\section*{How wide a margin does one metre of copper wiring need if its edge is rough?}

\subsection*{Question}

A chip carries one metre of EUV-patterned copper wiring. I follow the edge that faces the neighbouring line. Let $e(z)$ be its displacement from the mean position at distance $z$ along the line, positive towards the neighbour. The wiring fails if $e$ exceeds a margin $M$ anywhere on the metre.

My model for $e$ is a stationary Gaussian process with zero mean and covariance
\begin{equation}
R(z)=\langle e(z')\,e(z'+z)\rangle=s^2\exp(-z^2/x^2),
\label{cov}
\end{equation}
but I know neither the roughness $s$ nor the correlation length $x$. What I have are counts of upward crossings, places where $e$ rises through a set level as $z$ increases. They come from two separate test stretches made by the same steps as the wiring. The readings were made up for this exercise and rounded as inspection data would be:

\begin{center}
\begin{tabular}{cccc}
stretch & level $M_i$ (nm) & length $\ell_i$ (mm) & crossings $N_i$\\
\hline
1 & 4.0 & 10 & 431\\
2 & 5.0 & 100 & 194
\end{tabular}
\end{center}

Each level was set with an independent standard error $\sigma_M$ of 0.02 nm. What are $s$ and $x$, and which margin lets the whole metre survive with probability $P=0.99$? That margin lies well above both levels at which I counted, so can I trust it?

\subsection*{Answer}

Within your model the margin is better determined than $x$, in relative terms. The logarithm of the crossing rate is a straight line in $M^2$. Your two counts fix that line, and the margin is read off it.

\paragraph{The crossing rate.} The slope $v=e'(z)$ is Gaussian with variance $-R''(0)=2s^2/x^2$. Since $R'(0)=0$, it is uncorrelated with $e$ at the same point, and for jointly Gaussian variables that means independent. An edge with slope $v>0$ rises through $M$ within the next $dz$ if $e$ now lies between $M-v\,dz$ and $M$. The mean number of upward crossings per length is therefore
\begin{equation}
\rho(M)=\int_0^\infty v\,p(M,v)\,dv
=\frac{e^{-M^2/2s^2}}{\sqrt{2\pi}\,s}\cdot\frac{1}{\sqrt{2\pi}}\,\frac{\sqrt2\,s}{x}
=\frac{e^{-M^2/2s^2}}{\sqrt2\,\pi x}.
\label{rice}
\end{equation}
This is Rice's formula for the covariance (\ref{cov}).

\paragraph{Inferring $s$ and $x$.} Let $L$ be the full metre and let $y(M)=\ln[L\rho(M)]$, the logarithm of the mean number of crossings on it. From (\ref{rice}),
\begin{equation}
y(M)=\ln\frac{L}{\sqrt2\,\pi x}-\frac{M^2}{2s^2}.
\label{line}
\end{equation}
The data give two points on this line, $y_i=\ln(LN_i/\ell_i)$, namely $y_1=10.67$ and $y_2=7.57$. Their difference contains $s$ but not $x$. Once $s$ is known, either point gives $x$:
\begin{equation}
s^2=\frac{M_2^2-M_1^2}{2(y_1-y_2)},\qquad
x=\frac{L}{\sqrt2\,\pi}\exp\!\left(-y_1-\frac{M_1^2}{2s^2}\right).
\label{inv}
\end{equation}
The results are $s=1.205$ nm and $x=21.1$ nm.

\paragraph{The margin for the metre.} Let $M/s\to\infty$ with $\rho L$ held fixed. The upward crossings of a stationary Gaussian process with this covariance then tend to a Poisson process, and the chance of starting above $M$ tends to zero. For $M\gg s$ and $L\gg x$ I therefore use
\begin{equation}
P\simeq e^{-\rho(M)L}.
\label{surv}
\end{equation}
Your target allows $\mu=-\ln P=0.0101$ crossings on average. Setting $y(M_*)=\ln\mu$ in (\ref{line}) gives
\begin{equation}
M_*^2=M_1^2+2s^2\,(y_1-\ln\mu),
\label{mstar}
\end{equation}
so $M_*=7.77$ nm. This is 6.4 times $s$, and the metre holds 47.4 million correlation lengths.

A bound that does not need the Poisson limit supports this. The edge can fail in two ways: it starts above $M_*$, or it crosses upward at least once. The probability of at least one crossing cannot exceed the mean number of crossings, so
\begin{equation}
P\ \ge\ 1-\mu-\tfrac12\,\mathrm{erfc}\!\left(\frac{M_*}{\sqrt2\,s}\right),
\label{bound}
\end{equation}
which is 0.9899 for the inferred $s$ and $x$.

\paragraph{How the data errors enter.} I take the counts as Poisson distributed and the two stretches as independent. The variance of $N_i$ is then its mean, which I estimate by $N_i$ itself, so to first order $\ln N_i$ has variance $1/N_i$.

A level error acts in the same way. If the true level is $M_i+\delta_i$, equation (\ref{line}) shifts $y_i$ by $-M_i\delta_i/s^2$ to first order. Each point therefore carries an error $\eta_i$ with variance
\begin{equation}
\sigma_i^2=\frac1{N_i}+\left(\frac{M_i\,\sigma_M}{s^2}\right)^2 .
\label{sig}
\end{equation}
This gives $\sigma_1=0.073$ and $\sigma_2=0.100$.

Differentiating the logarithms of (\ref{inv}), with $y_1$ and $y_2$ as the uncertain quantities, gives
\begin{equation}
\frac{\delta s}{s}=-\frac{\eta_1-\eta_2}{2(y_1-y_2)},\qquad
\frac{\delta x}{x}=-\frac{M_2^2\,\eta_1-M_1^2\,\eta_2}{M_2^2-M_1^2}.
\label{dsdx}
\end{equation}
The $\eta_i$ are independent, so their contributions add in quadrature:
\begin{equation}
\frac{\sigma_s}{s}=\frac{\sqrt{\sigma_1^2+\sigma_2^2}}{2(y_1-y_2)},\qquad
\frac{\sigma_x}{x}=\frac{\sqrt{M_2^4\sigma_1^2+M_1^4\sigma_2^2}}{M_2^2-M_1^2}.
\label{errs}
\end{equation}
Hence $s=1.205\pm0.024$ nm and $x=21.1\pm5.7$ nm. The relative errors are 2.0 percent and 27 percent.

\paragraph{The error of the margin.} The line through the two points can be written
\begin{equation}
y(M)=(1-w)\,y_1+w\,y_2,\qquad w=\frac{M^2-M_1^2}{M_2^2-M_1^2}.
\label{w}
\end{equation}
At $M_*$ the weight is $w=4.92$, so the extrapolation magnifies the errors of both points. The standard error of $y$ there is
\begin{equation}
\sigma_y=\sqrt{(1-w)^2\sigma_1^2+w^2\sigma_2^2},
\label{sy}
\end{equation}
or 0.57. One standard error therefore multiplies or divides the crossing rate at $M_*$ by 1.76. With $M_*$ held fixed, (\ref{surv}) turns this into survival probabilities from 0.982 to 0.994.

To turn $\sigma_y$ into an error of the margin, divide it by the steepness of the line, $|dy/dM|=M/s^2$:
\begin{equation}
\sigma_{M_*}=\frac{s^2}{M_*}\,\sigma_y .
\label{dm}
\end{equation}
The result is
\begin{equation}
M_*=(7.77\pm0.11)\ \mathrm{nm},
\label{final}
\end{equation}
a relative error of 1.4 percent.

The line through the two counts is compared here with its limits one standard error above and below, $y\pm\sigma_y$, as a function of $M^2$ for the full metre and $\sigma_M=0.02$ nm. Beyond the second count the limits spread apart, but they still enclose only a narrow range of $M^2$ where they meet the level $\ln\mu$ set by $P=0.99$.

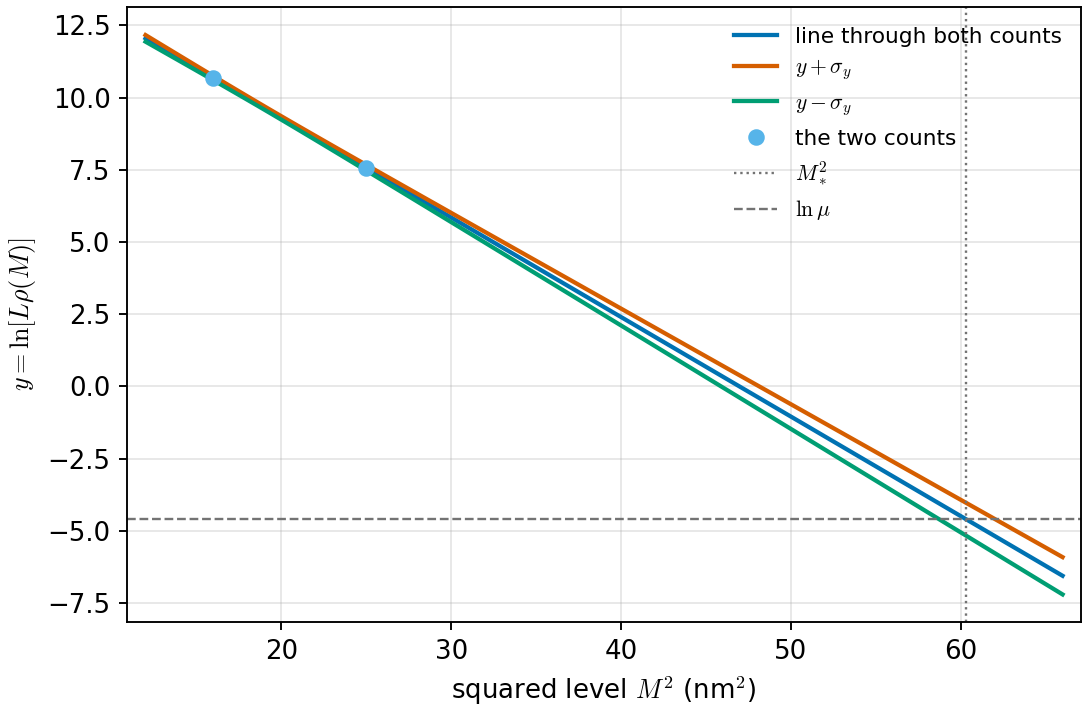

\paragraph{Do not combine the errors of $s$ and $x$ as if they were independent.} Equation (\ref{mstar}) is equivalent to $M_*^2=2s^2\ln[L/(\sqrt2\,\pi x\mu)]$, so
\begin{equation}
\frac{\delta M_*}{M_*}=\frac{\delta s}{s}-\frac{s^2}{M_*^2}\,\frac{\delta x}{x}.
\label{corr}
\end{equation}
By (\ref{dsdx}) the two relative errors have the covariance
\begin{equation}
\left\langle\frac{\delta s}{s}\,\frac{\delta x}{x}\right\rangle
=\frac{M_2^2\sigma_1^2+M_1^2\sigma_2^2}{2(y_1-y_2)(M_2^2-M_1^2)}>0 .
\label{covsx}
\end{equation}
It is positive, so the two terms in (\ref{corr}) partly cancel. Leaving the covariance out would give 0.16 nm for the error of the margin instead of 0.11 nm.

So you can trust the margin to the error in (\ref{final}), provided that the edge is Gaussian with covariance (\ref{cov}) out to $M_*$ and that the test stretches share $s$ and $x$ with the metre.